# Choosing a Gaussian exponent for hydrogen in a weak electric field

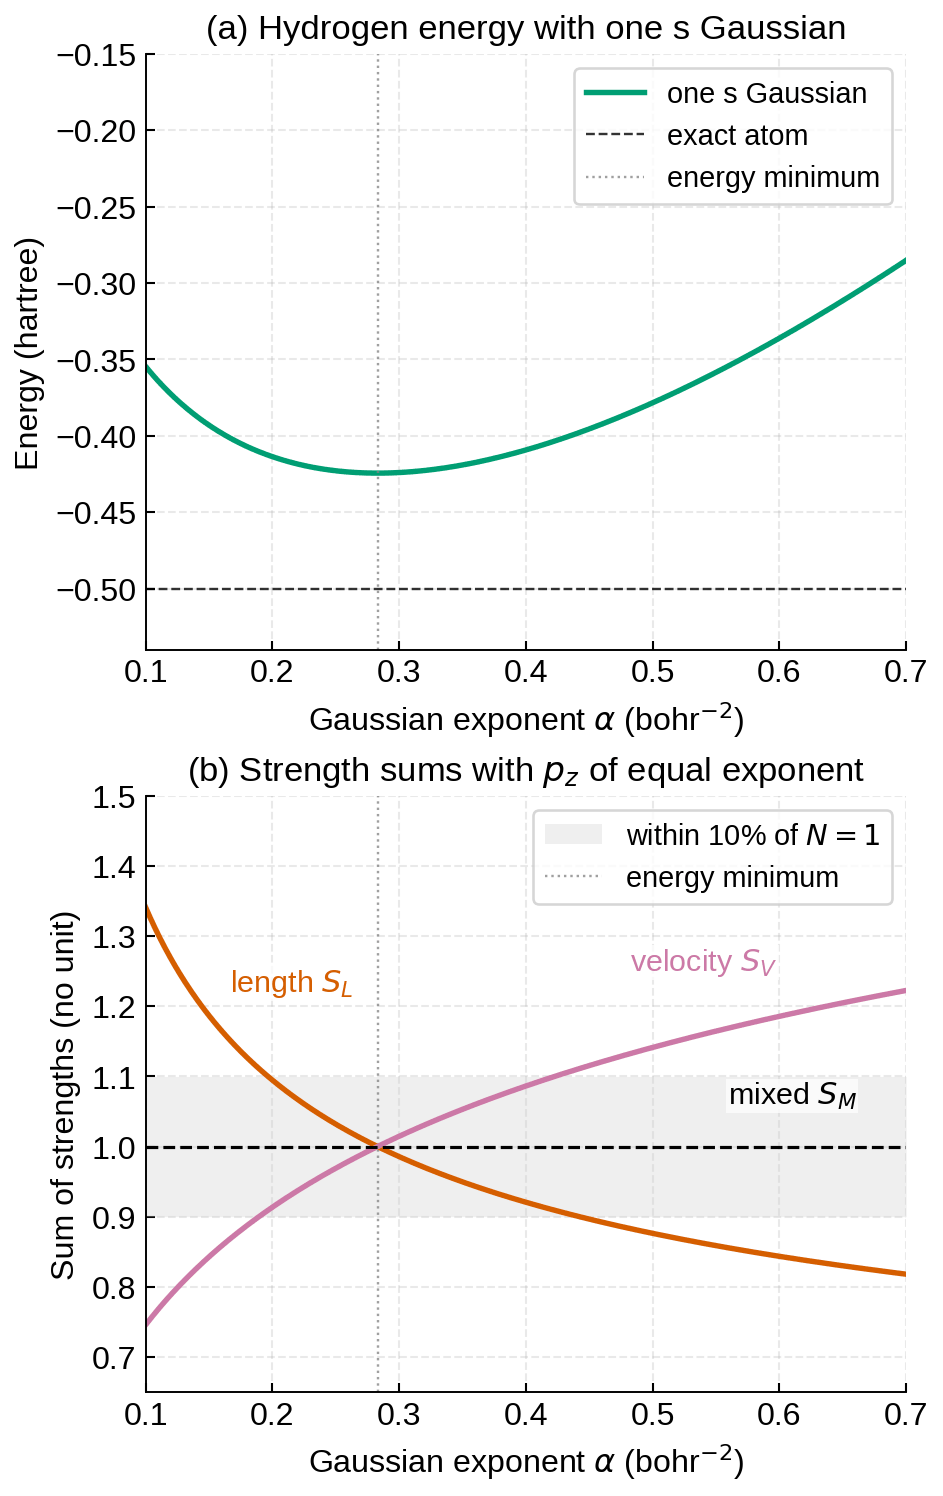

Suppose you want the smallest possible model of a hydrogen atom that polarizes correctly in a weak, static electric field. It has one s Gaussian, $e^{-\alpha r^2}$, for the ground state and one $p_z$ Gaussian with the same exponent for the field to mix in. Only $\alpha$ is free. The target is the exact polarizability of the nonrelativistic atom, $4.5\ \text{bohr}^3$.

## From a strength to a polarizability

The model has a single transition along $z$, with energy $\omega$ and dipole moment $D$. In atomic units, the orange curve in panel (b) is its length-form strength, $S_L = 2\omega D^2$, and its static polarizability is $\Pi = 2D^2/\omega$.

The moment needs no reading. Multiplying the s Gaussian by $z$ gives exactly the shape of the $p_z$ Gaussian, so this one transition carries the whole mean square of $z$ in the ground state: $D^2 = 1/(4\alpha)$. Eliminating $\omega$ gives

$$\Pi = \frac{4D^4}{S_L} = \frac{1}{4\alpha^2 S_L}.$$

Start with the exponent of lowest energy. Follow the dotted line down to the axis and put its $\alpha$ into the formula, with the value of $S_L$ where the curves cross. You should get $\Pi \approx 3.1\ \text{bohr}^3$, with about $\pm 0.1$ from reading the axis. The best energy this model can reach comes with a polarizability some 30% too small.

## Setting the exponent

Now require $\Pi = 4.5$ and solve for the exponent:

$$\alpha = \frac{1}{\sqrt{18\,S_L}}.$$

The unknown exponent also determines $S_L$, so go round twice. With $S_L = 1$ the formula gives $\alpha = 0.236$. There the orange curve stands at about 1.05, which moves the exponent to

$$\alpha = \frac{1}{\sqrt{18 \times 1.05}} = 0.230.$$

A second look at the curve, at 0.230, leaves the reading at 1.05 within the width of a careful glance.

The pink curve offers a check. The mixed strength is the geometric mean of the other two, and its dashed line stays at 1, so $S_L S_V = 1$. At the chosen exponent $S_V$ reads about 0.95, and $1/0.95 = 1.05$.

Allow $\pm 0.015$ in $S_L$ for judging both the height and the place on the axis. That is 1.4%, and the square root halves it:

$$\alpha = 0.230 \pm 0.002\ \text{bohr}^{-2}.$$

If you fix $\alpha$ at 0.230, the same reading error leaves $\Pi = 4.50 \pm 0.06\ \text{bohr}^3$.

## What the setting costs

Look at the green curve in panel (a) between 0.230 and the dotted line. The rise is about a tenth of a grid interval, or roughly 0.005 hartree. The gap from the minimum down to the exact atom is about fifteen times larger.

The bargain comes from the minimum itself. Near it, the energy changes only with the square of a small shift in $\alpha$, while the polarizability changes in direct proportion to the shift. A modest broadening of the orbital therefore repairs the response at little cost in energy.

The choice depends on the job:

- **Weak static field:** take $\alpha = 0.230$.
- **Lowest energy:** take the exponent at the dotted line.
- **Rapidly oscillating field:** also take the dotted line. Far above the transition frequency, the size of the response is proportional to $S_L$, which should be 1 for one electron. The static-field setting makes it about 5% too large.
- **Absorption spectrum:** use a larger basis. At $\alpha = 0.230$ the transition energy is $\omega = 2\alpha S_L \approx 0.48$ hartree, against 0.375 for the real 1s→2p line. One model transition is standing in for all the bound and continuum states that the field can mix in.